## Appendix: Response of a two-step dissociation yield to plasma conditions

### Model and premises

A model process gas A, dilute in an inert carrier, passes steadily through a plasma. Electron impact removes one atom X at a time:

$$\mathrm{A}+e\xrightarrow{k_1}\mathrm{R}+\mathrm{X}+e,\qquad \mathrm{R}+e\xrightarrow{k_2}\mathrm{S}+\mathrm{X}+e .$$

R is the wanted product. The two steps are in series for A, R and S. Each rate is first order in the electron density $n_e$ and in the molecule struck. Recombination, wall losses and all other reactions are left out. The feed contains no R or S, the volume flow is constant, and the electron temperature is uniform.

Let $a$ be the outlet concentration of A and $r$ that of R, both divided by the inlet concentration of A. Let $q=k_2/k_1>0$.

### Yield without time

**Tube in plug flow.** Following the gas along the tube,

$$\frac{da}{dt}=-k_1n_e a,\qquad \frac{dr}{dt}=k_1n_e a-k_2n_e r .$$

Division removes both $t$ and $n_e$:

$$\frac{dr}{da}=-1+q\,\frac{r}{a},\qquad r(1)=0 .$$

For $q\neq1$ the solution is

$$r=\frac{a^q-a}{1-q},$$

and its limit for $q\to1$ is $r=-a\ln a$. Since $r$ vanishes at $a=0$ and $a=1$ and is positive between them, its single stationary point is the maximum:

$$a^*=q^{1/(1-q)},\qquad r^*=q^{q/(1-q)} .$$

For $q\to1$ both tend to $1/e$.

**Well-mixed chamber.** All reaction takes place at the outlet composition. The balances on A and R, divided by each other, give $r=(1-a)(1-qr/a)$, hence

$$r=\frac{a(1-a)}{a+q(1-a)}=\left[\frac{1}{1-a}+\frac{q}{a}\right]^{-1}.$$

The bracket is smallest at $a=\sqrt q/(1+\sqrt q)$, so the maximum is $r=1/(1+\sqrt q)^2$.

### Question

A tube runs at an electron temperature $T_e$ (in energy units) of 2 eV, with an assumed $q=$ 0.4. Its flow is set for the greatest yield, so $a=$ 0.217 and $r=$ 0.543. Starting from this state each time, how does $r$ respond if

1. $n_e$ is doubled everywhere, at the same flow and $T_e$;
2. $T_e$ is raised to 3 eV, with the flow adjusted to keep $a$;
3. the tube is replaced by a well-mixed chamber with the same $q$ and $a$?

For change 2, assume $k_i=K_i\exp(-E_i/T_e)$ with constant $K_i$, and an assumed threshold difference $E_1-E_2=$ 3 eV.

### Prediction by reasoning

**1. More electrons: the yield falls.** The curve $r(a)$ does not contain $n_e$, so the gas moves along the same curve. Because $a=\exp(-k_1\int n_e\,dt)$, doubling $n_e$ replaces $a$ by $a^2$. The tube was at its maximum, so the further conversion destroys more R than it forms. Doubling the flow as well halves the transit time and restores both $a$ and $r$.

**2. Hotter electrons: the yield rises.** The first step has the higher threshold, so $k_1$ grows by the larger factor and $q$ falls. The tube result can be written

$$r=\int_a^1\left(\frac{a}{x}\right)^q dx .$$

Inside the range $a/x<1$, so a smaller $q$ enlarges the integrand and $r$.

**3. Mixing: the yield falls.** In the tube, $r/a=(a^{q-1}-1)/(1-q)$ grows as $a$ decreases, so R is most exposed relative to A at the outlet. Integrating the slope from $a$ to 1 therefore gives

$$r_{\text{tube}}>(1-a)\left(1-q\,\frac{r_{\text{tube}}}{a}\right).$$

The chamber satisfies this relation as an equality, so its $r$ is smaller at the same $a$.

### Prediction by calculation

**1.** The unreacted fraction becomes $a^2=$ 0.0472. The tube formula then gives $r=$ 0.413.

**2.** The rate ratio becomes

$$q'=q\exp\left[(E_1-E_2)\left(\frac1{T_e'}-\frac1{T_e}\right)\right],$$

where primes mark the new state. This is 0.243, and at the old $a$ the yield is $r=$ 0.625. Resetting the flow for the new maximum gives a further rise, to 0.635.

**3.** At the old $a$ the chamber gives $r=$ 0.321. Resetting its flow for its own maximum recovers part of the loss.

| State | $a$ | $r$ | Change in $r$ |
|---|---|---|---|
| Starting tube | 0.217 | 0.543 | 0 |
| 1. $n_e$ doubled | 0.0472 | 0.413 | −0.130 |
| 2. $T_e$ raised, same $a$ | 0.217 | 0.625 | 0.0819 |
| 2. $T_e$ raised, flow reset | 0.154 | 0.635 | 0.0924 |
| 3. Chamber, same $a$ | 0.217 | 0.321 | −0.222 |
| 3. Chamber, flow reset | 0.387 | 0.375 | −0.168 |

In this model the loss from mixing at fixed $a$ exceeds the loss from doubling $n_e$. A change of flow can undo the effect of $n_e$, which alters only the position on the curve. It cannot undo the effect of mixing: at every $a$ between 0 and 1 the chamber lies below the tube, and so its maximum does too.

$a$ runs from 0 to 1 in the plot of the yield $r$, with $q$ fixed at 0.4 for the starting tube and the chamber, and at 0.243 for the tube with raised $T_e$. At the starting $a=$ 0.217, raising $T_e$ leads up to the higher tube curve and mixing leads down to the chamber curve. Doubling $n_e$ instead moves the state along the starting tube's own curve, past its maximum to $a=$ 0.0472.

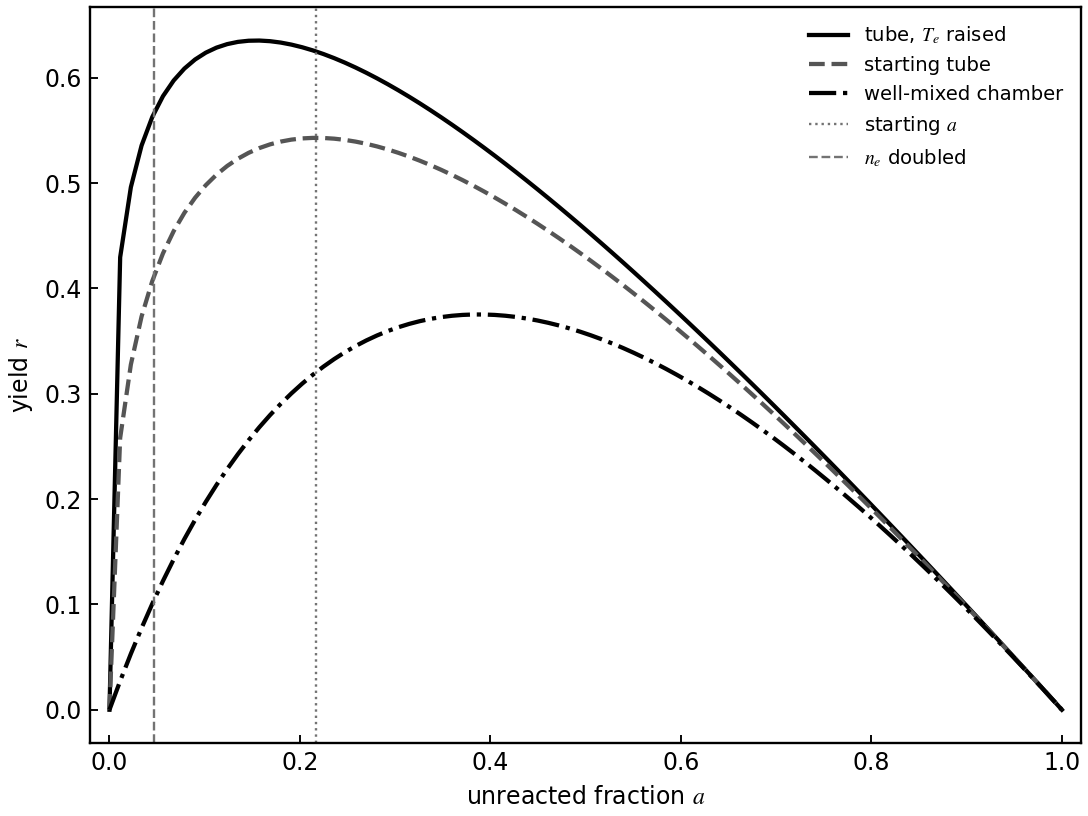

